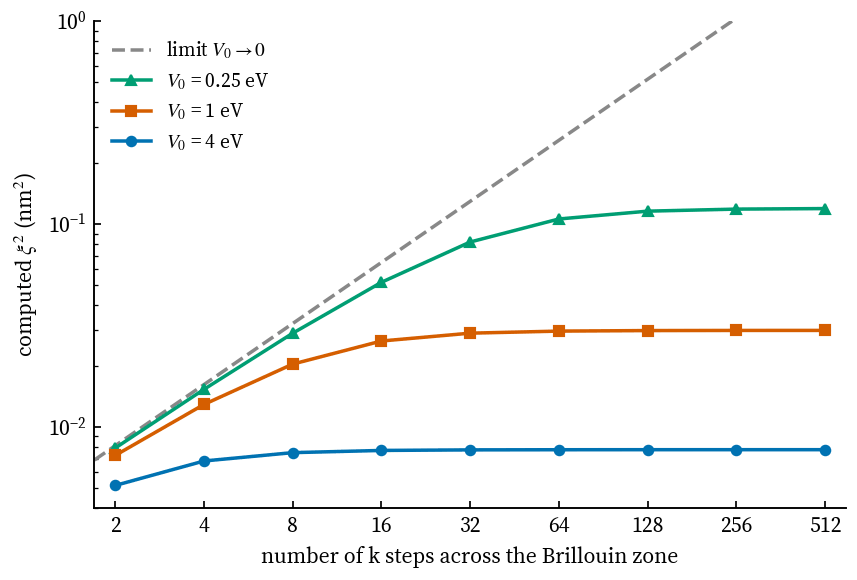

**Exercise.** Independent electrons fill the lowest band of a one-dimensional crystal with potential $-V_0\cos(2\pi x/a)$, $a=0.40$ nm. Their squared localization length $\xi^2$ is computed from overlaps: cut the Brillouin zone into $M$ equal steps $\delta=2\pi/(aM)$, with one mesh point on the zone boundary, and take

$$\xi^2\approx\frac{S}{M\delta^2},\qquad S=\sum_{\text{steps}}\left(1-|\langle u_k|u_{k+\delta}\rangle|^2\right),$$

where $u_k$ is the normalized cell-periodic state.

(a) Find $S$ on the dashed line from one point of your choice. Explain its value, and why the line rises.

(b) You have one run for $V_0=0.0625$ eV. Which $M$ on the axis is the smallest that keeps the error below about 5%, and what $\xi^2$ do you expect?

**Solution.**

(a) Inserting $\delta$ gives $S=4\pi^2\xi^2/(Ma^2)$. The dashed line leaves the top of the frame, at $1\ \mathrm{nm^2}$, near $M=250$:

$$S\approx\frac{39.5\times1}{250\times0.16}\approx1.$$

For vanishing $V_0$, the state is a single plane wave everywhere except on the zone boundary, where two waves mix equally. The step into that point loses half the weight, and so does the step out. All other steps lose nothing. So $S=1$ for every $M$, and $1/(M\delta^2)\propto M$ makes the result rise. A run on this line reports its mesh, not the crystal.

(b) Compare orange with teal, where $V_0$ is four times smaller. The plateau rises from about 0.03 to 0.12 nm², and its extension back to the dashed line meets it at a fourfold larger $M$. The reason is that the waves mix over a range of $k$ proportional to $V_0$, and the steps must resolve that range.

On the teal curve, $M=64$ is still about 10% low, while $M=128$ is about 3% low. Another fourfold reduction of $V_0$ moves these points to 256 and 512. Choose $M=512$, and expect a result slightly below the new plateau, $4\times0.12\approx0.48\ \mathrm{nm^2}$: about $0.46\ \mathrm{nm^2}$.